Parallel transport of a vibration direction: Foucault pendulum, coiled fibre and ring gyroscope

A vibration confined to the plane perpendicular to an axis n can turn about n even when nothing twists it. If the axis is carried slowly round a closed curve of directions, the vibration comes back turned by the solid angle that the curve encloses. The derivation below starts from Newton's law, applies the result to a pendulum and a fibre, and ends with a vibrating ring on a turntable.

1. Premises and conventions

The unit vector n(t) is the axis, given in an inertial frame. A dot is a time derivative. Angles about n are positive counterclockwise, seen from the tip of n looking back.

A small displacement r stays perpendicular to n. The restoring force per mass is −ω₀²r, the same for every transverse direction. The constraint force acts along n, and there is no damping and no other transverse force. The two transverse vibrations therefore share one frequency ω₀.

The axis runs once round a smooth closed curve in a time T. The result is the limit of slow transport, ω₀T → ∞, for a fixed curve.

2. The vibration keeps its components in a non-turning frame

Take two unit vectors f₁ and f₂ that form a right-handed orthonormal set with n and obey

ḟⱼ = −(fⱼ·ṅ) n, j = 1, 2.

This rule keeps fⱼ·n = 0, because ḟⱼ·n + fⱼ·ṅ = 0. It also gives ḟ₁·f₂ = 0, so the pair does not turn about n. This is parallel transport.

Write r = X₁f₁ + X₂f₂ and cⱼ = fⱼ·ṅ. Differentiating fᵢ·ḟⱼ = 0 gives

fᵢ·f̈ⱼ = −ḟᵢ·ḟⱼ = −cᵢcⱼ.

The constraint force has no component along fᵢ, so (r̈ + ω₀²r)·fᵢ = 0. The terms with 2Ẋⱼ ḟⱼ·fᵢ vanish, and what remains is

Ẍᵢ + ω₀²Xᵢ = cᵢ(c₁X₁ + c₂X₂).

To bound the effect of the right-hand side, define the complex amplitudes

bᵢ = (Xᵢ + iẊᵢ/ω₀) exp(iω₀t), so that Xᵢ = Re[bᵢ exp(−iω₀t)].

Differentiation and the equation of motion give

ḃᵢ = (i/ω₀) exp(iω₀t) cᵢ(c₁X₁ + c₂X₂).

Since ṅ is perpendicular to n, c₁² + c₂² = |ṅ|². Also |X| ≤ |b|. Hence |ḃ| ≤ |ṅ|²|b|/ω₀, and integration over the loop gives

|b(T) − b(0)| ≤ (exp ε − 1)|b(0)|, with ε = (1/ω₀) ∫₀ᵀ |ṅ|² dt.

With τ = t/T, the exponent becomes ε = (1/ω₀T) ∫₀¹ |dn/dτ|² dτ. It tends to zero in the slow limit. The amplitudes b₁ and b₂ are then constant: the vibration is carried by f₁ and f₂.

3. The turn equals the solid angle

To compare the end with the start, use a frame that returns to itself. Let θ and β be the polar and azimuthal angles of n:

n = (sin θ cos β, sin θ sin β, cos θ)
e₁ = (cos θ cos β, cos θ sin β, −sin θ)
e₂ = (−sin β, cos β, 0).

The set e₁, e₂, n is right-handed. Direct differentiation gives ė₁·e₂ = β̇ cos θ.

Let f₁ make the angle φ with e₁:

f₁ = e₁ cos φ + e₂ sin φ
f₂ = −e₁ sin φ + e₂ cos φ.

Then ḟ₁·f₂ = φ̇ + ė₁·e₂. Parallel transport sets this to zero, so

φ̇ = −β̇ cos θ.

Let the curve be simple and run counterclockwise round the pole θ = 0, with the point θ = π outside. Then β grows by 2π, and e₁ and e₂ return to their initial values. The accumulated angle is

Δφ = −∮ cos θ dβ = ∮ (1 − cos θ) dβ − 2π.

By Stokes' theorem the last integral is the area enclosed on the unit sphere, because the derivative of 1 − cos θ is sin θ and the area element is sin θ dθ dβ. The factor 1 − cos θ vanishes at the enclosed pole, so the pole adds no boundary term. That area is the solid angle Ω, and

Δφ = Ω − 2π.

A turn by 2π leaves every direction unchanged. The vibration direction has therefore turned by +Ω. Reversing the path reverses the sign.

4. Circular modes acquire opposite phases

With the time factor exp(−iω₀t), the vector e₁ + ie₂ describes counterclockwise motion, since

Re[(e₁ + ie₂) exp(−iω₀t)] = e₁ cos ω₀t + e₂ sin ω₀t.

The vector e₁ − ie₂ describes clockwise motion. Inserting the expressions for f₁ and f₂ gives

f₁ ± if₂ = exp(∓iφ)(e₁ ± ie₂).

Choose φ = 0 at the start. After the loop, the counterclockwise mode has gained the phase −Ω and the clockwise mode +Ω, in addition to the common dynamical phase −ω₀T. A linear vibration is an equal superposition of the two, and their relative phase, twice the solid angle, is the turn of its direction by Ω.

5. Pendulum and fibre

If n keeps a fixed angle χ to a fixed axis and goes round it once, its curve is a circle and

Ω = 2π(1 − cos χ).

Foucault pendulum. Let n point up along the plumb line, at latitude λ above the equatorial plane. Gravity and the acceleration of the support combine into a load along n, so they leave no transverse force at the rest position. The Earth is taken to rotate uniformly about a fixed axis. Then χ = π/2 − λ, and per sidereal day

Ω = 2π(1 − sin λ).

The vectors e₁ and e₂ point south and east. Relative to the ground, the swing direction turns continuously by −2π sin λ per sidereal day, which is clockwise from above for northern latitudes. This is the same final direction as a turn by Ω.

Coiled fibre. Here n is the tangent, and arc length replaces time. Assume an isotropic fibre in which the field amplitude A, after removal of the common propagation phase, stays perpendicular to n and changes only along n. Its components on f₁ and f₂ are then constant, so sections 3 and 4 apply directly. For a uniform right-handed helix with pitch p and fibre length s per turn, the tangent advances by p along the helix axis over the length s. Hence cos χ = p/s, and per turn

Ω = 2π(1 − p/s).

A left-handed helix gives the opposite turn. With the time factor of section 4, the circular polarisations acquire the phases ∓Ω for the right-handed helix.

6. A vibrating ring needs a gain factor

A ring can translate as a rigid body in its plane, or it can bend. Translation on an isotropic suspension is the oscillator of section 2. Bending requires a separate calculation.

Let a thin uniform ring of radius R have axis n, and let α be the angle along it. Its stiffness is taken as axisymmetric, and out-of-plane motion is blocked. The radial and tangential displacements are u and v. Zero hoop strain requires u + ∂v/∂α = 0, so a pattern with integer m ≥ 1 has

u = x cos mα + y sin mα
v = (−x sin mα + y cos mα)/m.

The mount has angular velocity w, fixed in the ring frame, with component w₃ = w·n. To first order in w, the kinetic energy contains the integral over α of

½(u̇² + v̇²) + w₃(u v̇ − v u̇) + w₃R v̇.

The last term is a total time derivative and does not affect the motion. Integrating the others from 0 to 2π, and adding the elastic energy, gives the Lagrangian per unit of line mass times R:

L = (1/2)M(ẋ² + ẏ²) + G w₃(xẏ − yẋ) − (1/2)K(x² + y²)
M = π(m² + 1)/m², G = 2π/m.

With z = x + iy, k = 2/(m² + 1), g = G/M = mk and ωₘ² = K/M, the equations of motion combine into

z̈ + 2i g w₃ ż + ωₘ² z = 0.

Put z = ζ exp(−i g w₃t). The first-derivative terms cancel, leaving

ζ̈ + (ωₘ² + g²w₃²)ζ = 0.

This equation treats the real and imaginary parts of ζ alike, so a linear vibration of ζ keeps its direction. The direction in the (x, y) plane turns at the rate −g w₃. If that direction is ψ, then u is proportional to cos(mα − ψ), and the pattern on the ring sits at α = ψ/m. Its turn relative to the ring is

Δα = −(g/m) ∫ w₃ dt = −k ∫ w₃ dt.

The omitted terms of second order in w are steady loads, which shift the rest shape, and stiffness terms of order w². By the estimate of section 2, the latter change the amplitudes during one turn of the mount by order |w|/ωₘ, which vanishes in the slow limit.

For m = 1 the displacement is a rigid translation and k = 1, in agreement with parallel transport. For the elliptical pattern, m = 2 and k = 2/5.

7. Illustration: silicon ring gyroscope on a tilted turntable

Consider a model silicon ring with the isotropic properties stated above. Its centre lies on the vertical axis of a turntable, and its own axis is tilted by χ = 35° from the vertical. The table makes one counterclockwise turn in 10 s. Gravity is steady in the ring frame and only shifts the rest position, from which displacements are measured.

The ring axis describes a cone with the solid angle

Ω = 2π(1 − cos χ) = 1.14 sr.

The translational vibration returns turned by +65.1° relative to its initial direction on the ring. Its counterclockwise and clockwise circular modes acquire the phases −1.14 rad and +1.14 rad.

For an assumed translational resonance frequency of 20000 Hz, section 2 gives

ε = 4π² sin² χ/(ω₀T) = 1.03 × 10⁻⁵.

The relative change of the amplitude vector b is therefore at most exp ε − 1 = 1.03 × 10⁻⁵.

The elliptical pattern on the same ring responds with k = 2/5. Over one table turn, ∫ w₃ dt = 2π cos χ, so in the slow limit

Δα = −(2/5) 2π cos χ, which is −118°.

Since 2π cos χ = 2π − Ω, the continuously followed pattern angle also yields the solid angle:

Ω = 2π + Δα/k = 2π + (5/2)Δα.

Thus the translational vibration displays Ω directly, while the elliptical pattern displays it through the gain 2/5.

Both curves rise with the tilt χ, but the one for the translational vibration is 5/2 times as steep as the one for the elliptical pattern. They show the turns Ω and Δα relative to the ring after one counterclockwise turn of the table, in the slow limit, and the vertical line marks the tilt of 35° used above. The translational turn starts from zero at an upright axis, whereas the elliptical pattern starts from −144° and reaches zero when the ring axis is horizontal.

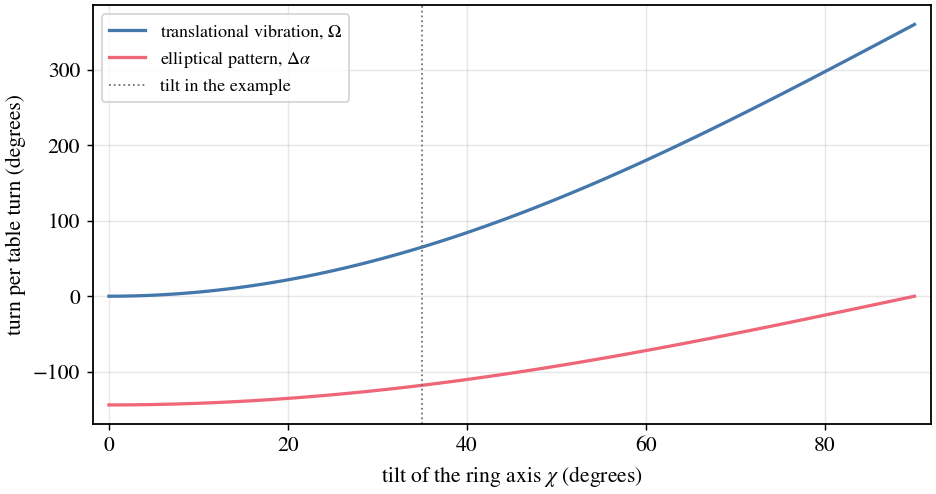

